\section*{Nucleation-limited regrowth on a (111) interface}

An amorphous layer on a crystal of the same substance regrows by solid-phase epitaxy when the interface between them moves into the amorphous side. We derive the mean velocity $v$ of a (111) interface along its normal, counted positive for crystallisation. At each prompt marked \textbf{Predict}, write down your answer before reading on.

\subsection*{Premises}

\begin{description}
\item[P1.] The interface starts as an unbounded plane parallel to (111), with no miscut and no defect that supplies ledges. The crystal grows by adding bilayers of height $h$.
\item[P2.] Nuclei of a new bilayer appear independently and at random (a Poisson process), at a constant rate $I$ per unit area and unit time. A nucleus starts as a point and does not dissolve.
\item[P3.] Each nucleus grows into a circular island, one bilayer high. The ledge that bounds it moves at a constant speed $u$, independent of direction, radius and neighbouring islands. Islands of the same bilayer merge where they meet.
\item[P4.] The temperature $T$ is uniform and constant during the anneal, and
\begin{equation}
I=I_0\,e^{-E_I/k_BT},\qquad u=u_0\,e^{-E_u/k_BT},
\label{eq:arr}
\end{equation}
where $k_B$ is Boltzmann's constant. The quantities $I_0$, $u_0$, $E_I$, $E_u$ and $h$ do not depend on $T$.
\item[P5.] The bilayers fill in succession. Each is treated as growing on a complete, flat bilayer, with its own clock starting at zero. The clock of the next bilayer starts after the time $\tau$, the mean time that a point of the plane waits to be covered.
\end{description}

By P1 every ledge originates in a nucleus, which is the sense in which the growth is nucleation-limited. Steps 1 to 6 use all five premises. Step 7 removes P5 and finds what changes.

\subsection*{Step 1. Which nuclei can cover a point?}

Consider one bilayer, empty at time zero, and choose a point $\mathbf{x}$ of the plane.

\begin{quote}
\textbf{Predict.} A nucleus appears at position $\mathbf{x}_1$ at time $t_1$. Under what condition has its island covered $\mathbf{x}$ by time $t$?
\end{quote}

By P3 the island has radius $u(t-t_1)$, so the condition is
\begin{equation}
|\mathbf{x}-\mathbf{x}_1|\le u\,(t-t_1).
\label{eq:cone}
\end{equation}
In the space of two position coordinates and time, the events $(\mathbf{x}_1,t_1)$ that satisfy this condition fill a cone. Its apex is at $(\mathbf{x},t)$, and it widens towards earlier times. We call it the cone of $(\mathbf{x},t)$.

A nucleus cannot start an island of this bilayer on ground that the bilayer already covers. Suppose that we nevertheless count such a nucleus, at $(\mathbf{x}_2,t_2)$ inside the island born at $(\mathbf{x}_1,t_1)$. For any point $\mathbf{x}$ that it reaches by time $t$, the triangle inequality gives
\begin{equation}
|\mathbf{x}-\mathbf{x}_1|\le|\mathbf{x}-\mathbf{x}_2|+|\mathbf{x}_2-\mathbf{x}_1|
\le u(t-t_2)+u(t_2-t_1)=u(t-t_1).
\label{eq:tri}
\end{equation}
The extra disc therefore stays inside the older one and adds no coverage. We may let nuclei fall on the whole plane at the rate $I$, and a point is then uncovered precisely when its cone contains no nucleus.

\subsection*{Step 2. The mean number of nuclei in the cone}

\begin{quote}
\textbf{Predict.} With which power of $t$ does the mean number of nuclei in the cone grow?
\end{quote}

Let $s=t-t_1$ be the age of a nucleus. The slice of the cone between ages $s$ and $s+ds$ is a disc of area $\pi u^2s^2$, and by P2 it holds on average $I\pi u^2s^2\,ds$ nuclei. Adding the slices gives
\begin{equation}
m(t)=\int_0^t I\pi u^2s^2\,ds=\frac{\pi}{3}Iu^2t^3=(\kappa t)^3,
\qquad
\kappa\equiv\left(\frac{\pi Iu^2}{3}\right)^{1/3}.
\label{eq:m}
\end{equation}
Two powers of $t$ come from the area of an island and one from the time available for nucleation. Since $Iu^2$ has the dimension of time$^{-3}$, $\kappa$ is a rate.

\subsection*{Step 3. The covered fraction}

\begin{quote}
\textbf{Predict.} The number $m(t)$ grows without bound, whereas a covered fraction cannot exceed one. How are the two related?
\end{quote}

The number $m$ counts a point once for every disc that covers it, so it includes the overlaps. By P2 the number $j$ of nuclei in the cone has the Poisson distribution $m^je^{-m}/j!$, and the cone is empty with probability $e^{-m}$. All points of the plane are statistically equivalent, so the mean covered fraction $\theta$ equals the probability that the chosen point is covered:
\begin{equation}
\theta(t)=1-e^{-m(t)}=1-\exp\left[-(\kappa t)^3\right].
\label{eq:theta}
\end{equation}
This is the Kolmogorov--Johnson--Mehl--Avrami law for two-dimensional growth with a constant nucleation rate.

\subsection*{Step 4. The mean covering time}

\begin{quote}
\textbf{Predict.} Equation~\eqref{eq:theta} does not reach one at any finite time. How do you obtain the finite time $\tau$ of P5 from it?
\end{quote}

The fraction of the plane that is first covered between $t$ and $t+dt$ is $(d\theta/dt)\,dt$. Hence $d\theta/dt$ is the probability density of the waiting time, and $\tau$ is its first moment. Integration by parts gives
\begin{equation}
\tau=\int_0^\infty t\,\frac{d\theta}{dt}\,dt
=\Big[-t\,(1-\theta)\Big]_0^\infty+\int_0^\infty(1-\theta)\,dt
=\int_0^\infty e^{-(\kappa t)^3}\,dt .
\label{eq:taudef}
\end{equation}
The boundary term vanishes because $t\,e^{-(\kappa t)^3}$ tends to zero at both ends. Substitute $y=(\kappa t)^3$, so that $t=y^{1/3}/\kappa$ and $dt=y^{-2/3}\,dy/(3\kappa)$. With the definition $\Gamma(z)=\int_0^\infty y^{z-1}e^{-y}\,dy$ and the recurrence $z\Gamma(z)=\Gamma(z+1)$,
\begin{equation}
\tau=\frac{1}{3\kappa}\int_0^\infty y^{-2/3}e^{-y}\,dy
=\frac{\Gamma(1/3)}{3\kappa}=\frac{\Gamma(4/3)}{\kappa},
\label{eq:tau}
\end{equation}
where $\Gamma(4/3)$ has the value 0.8930.

\subsection*{Step 5. The velocity}

\begin{quote}
\textbf{Predict.} Which speeds up the interface more, doubling $I$ or doubling $u$?
\end{quote}

By P5 the interface advances by $h$ in each interval $\tau$. Equations~\eqref{eq:m} and \eqref{eq:tau} then give the velocity for successive filling:
\begin{equation}
\boxed{\,v=\frac{h}{\tau}=\frac{h}{\Gamma(4/3)}\left(\frac{\pi Iu^2}{3}\right)^{1/3}}
\label{eq:v}
\end{equation}
Doubling $I$ multiplies $v$ by $2^{1/3}$, and doubling $u$ multiplies it by $2^{2/3}$. The ledge speed has the larger effect because it enters the area of an island squared.

The same integral gives the number $\rho$ of islands per unit area that make up one bilayer. New islands start on the uncovered fraction $1-\theta$, so by Eq.~\eqref{eq:taudef}
\begin{equation}
\rho=\int_0^\infty I\,(1-\theta)\,dt=I\tau
=\Gamma(4/3)\left(\frac{3}{\pi}\right)^{1/3}\left(\frac{I}{u}\right)^{2/3}.
\label{eq:rho}
\end{equation}
We define the island spacing as $\ell=\rho^{-1/2}$, which is proportional to $(u/I)^{1/3}$. A higher nucleation rate thus shortens the distance that each ledge travels, and the covering time scales as $\ell/u$.

\subsection*{Step 6. The activation energy}

Define the activation energy of regrowth as $E_v=-d\ln v/d\beta$, with $\beta=1/k_BT$.

\begin{quote}
\textbf{Predict.} Is $E_v$ the larger of $E_I$ and $E_u$, their sum, or a mean of the two?
\end{quote}

Inserting Eq.~\eqref{eq:arr} into Eq.~\eqref{eq:v} gives
\begin{equation}
v=v_0\exp\left[-\frac{\beta\,(E_I+2E_u)}{3}\right],
\qquad
v_0=\frac{h}{\Gamma(4/3)}\left(\frac{\pi I_0u_0^2}{3}\right)^{1/3}.
\label{eq:vT}
\end{equation}
By P4 the prefactor $v_0$ does not depend on temperature, so
\begin{equation}
\boxed{\,E_v=\frac{E_I+2E_u}{3}\,}
\label{eq:E}
\end{equation}
This is a weighted mean, in which ledge motion counts twice as much as nucleation. Because $I$ and $u$ enter $v$ through the product $Iu^2$, the function $v(T)$ does not determine $E_I$ and $E_u$ separately.

\subsection*{Step 7. Letting several bilayers grow at once}

Now drop P5. Let nuclei fall at the rate $I$ on every terrace, and let each start an island one bilayer above the level on which it lands. By Eq.~\eqref{eq:tri} this island stays inside the island beneath it, so no overhang forms. Let $N(t)$ be the number of bilayers grown at the chosen point, and let angle brackets denote the average over the random nuclei.

\begin{quote}
\textbf{Predict.} Is the interface now faster or slower than Eq.~\eqref{eq:v} says? Does $E_v$ change?
\end{quote}

The point has reached level $n$ when its cone contains a nucleus of level $n$. For $n>1$ that nucleus has one of level $n-1$ in its own cone, and so on down to level one. Call a sequence of nuclei a chain if the first lies in the cone of the chosen point and each further one lies in the cone of its predecessor. The level falls by at least one at each link of a chain, so $N(t)$ is the number of nuclei in the longest chain born after time zero.

Divide the anneal into a later interval of length $t_a$ and an earlier one of length $t_b$. A longest chain in the later interval can be continued through the earlier interval, starting from the position at which it ends. The nuclei of the two intervals are independent, so $\langle N(t_a+t_b)\rangle\ge\langle N(t_a)\rangle+\langle N(t_b)\rangle$. By Fekete's lemma for superadditive functions, the long-time velocity
\begin{equation}
v_m=\lim_{t\to\infty}\frac{h\,\langle N(t)\rangle}{t}
\label{eq:vm}
\end{equation}
exists, and the upper bound below shows that it is finite.

\paragraph{Scaling.} Measure time in units of $1/\kappa$ and lateral distance in units of $u/\kappa$. The ledge speed becomes 1, and the nucleation rate becomes $Iu^2/\kappa^3=3/\pi$. No parameter remains, so $\langle N\rangle$ is a function of the single variable $\kappa t$. Therefore $v_m=Ch\kappa$ with a pure number $C$, and Eq.~\eqref{eq:E} holds for $v_m$ as well.

\paragraph{Lower bound.} Build one particular chain by taking the most recent nucleus in the cone, then the most recent nucleus in the cone of that one, and so on. By Step 3, a link reaches back further than $s$ with probability $e^{-(\kappa s)^3}$, so its mean duration is $\tau$. Each search examines earlier times than the preceding searches did, so the durations are independent. By the elementary renewal theorem, the mean number of links that fit into a time $t$, divided by $t$, tends to $1/\tau$. The longest chain is at least as long as this one, and hence $v_m\ge h/\tau=v$.

\paragraph{Upper bound.}
\begin{quote}
\textbf{Predict.} How can the mean number $Q_n(t)$ of chains with $n$ nuclei limit the height?
\end{quote}

If $N\ge n$, at least one such chain exists, so the probability of $N\ge n$ is at most $Q_n$. The first nucleus of a chain lies in the slice of age $s$, which holds $3\kappa^3s^2\,ds$ nuclei on average. The rest of the chain has the time $t-s$ available, so
\begin{equation}
Q_n(t)=\int_0^t3\kappa^3s^2\,Q_{n-1}(t-s)\,ds,\qquad Q_0=1.
\end{equation}
The integral $\int_0^ts^2(t-s)^p\,ds=2\,p!\,t^{p+3}/(p+3)!$ solves this recursion by induction. Together with $p!\ge(p/e)^p$ it gives
\begin{equation}
Q_n(t)=\frac{6^n(\kappa t)^{3n}}{(3n)!}\le\left(\frac{B\kappa t}{n}\right)^{3n},
\qquad B=\frac{6^{1/3}e}{3}.
\end{equation}
The mean $\langle N\rangle$ is the sum over $n\ge1$ of the probabilities of $N\ge n$. Choose any $c>1$. The terms with $n<cB\kappa t$ are each at most one. The remaining terms are at most $c^{-3n}$, and their sum is at most $1/(c^3-1)$. Hence $\langle N\rangle\le cB\kappa t+1/(c^3-1)$. Dividing by $t$, letting $t\to\infty$ and then letting $c\to1$ gives $C\le B$.

The two bounds combine to
\begin{equation}
\frac{h\kappa}{\Gamma(4/3)}=v\;\le\;v_m\;\le\;Bh\kappa .
\label{eq:bounds}
\end{equation}
The number $C$ thus lies between 1.12 and 1.65. Under P1 to P4, the successive-filling velocity is a lower bound on the long-time velocity, which exceeds it by a factor of at most $B\,\Gamma(4/3)$, or 1.47. Both velocities have the same activation energy.

\subsection*{Step 8. A model of Ge (111) at 623 K}

Take a model interface standing for Ge (111), with an assumed bilayer height of 0.33 nm. At 623 K, assume a nucleation rate of 4 $\mu\mathrm{m}^{-2}\,\mathrm{s}^{-1}$ and a ledge speed of 1 nm/s. Assume also activation energies of 2.4 eV for nucleation and 1.5 eV for ledge motion. These values fix $I_0$ and $u_0$ through Eq.~\eqref{eq:arr}, and the results below belong to this model.

\begin{quote}
\textbf{Predict.} How long does an amorphous layer 20 nm thick take to regrow by successive filling? By what factor does the velocity rise at 633 K?
\end{quote}

Equation~\eqref{eq:m} gives a rate $\kappa$ of 0.0161 $\mathrm{s}^{-1}$, and Eq.~\eqref{eq:tau} gives a mean covering time of 55.4 s. By Eq.~\eqref{eq:rho} each bilayer forms from 222 islands per $\mu\mathrm{m}^2$, with a spacing of 67.2 nm.

Equation~\eqref{eq:v} gives a velocity of 0.357 nm/min, so the layer regrows in 56.0 min. With several bilayers growing at once, Eq.~\eqref{eq:bounds} places the long-time velocity between 0.357 and 0.526 nm/min.

By Eq.~\eqref{eq:E} the activation energy is 1.80 eV in both cases. Raising the temperature from $T$ to $T'$ multiplies either velocity by $\exp[(E_v/k_B)(1/T-1/T')]$, which for the step from 623 K to 633 K is a factor of 1.70.

The successive-filling velocity $v$ and the upper bound $Bh\kappa$ run parallel in an Arrhenius plot, a factor of 1.47 apart, and the long-time velocity $v_m$ lies between them. Both are drawn against $\beta$ with $h$, $I_0$ and $u_0$ fixed at the values of the model, together with two lines that pass through $v$ at the reference temperature of 623 K and have the activation energies of nucleation, 2.4 eV, and of ledge motion, 1.5 eV. The slope of the two bounds, set by $E_v$ = 1.80 eV, lies between the slopes of these lines and closer to that of ledge motion.

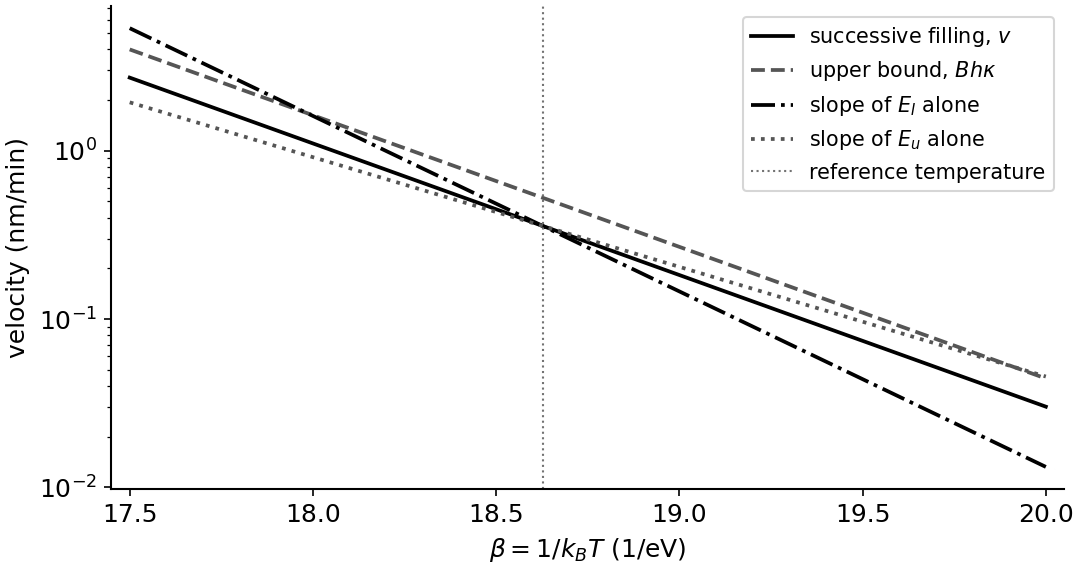

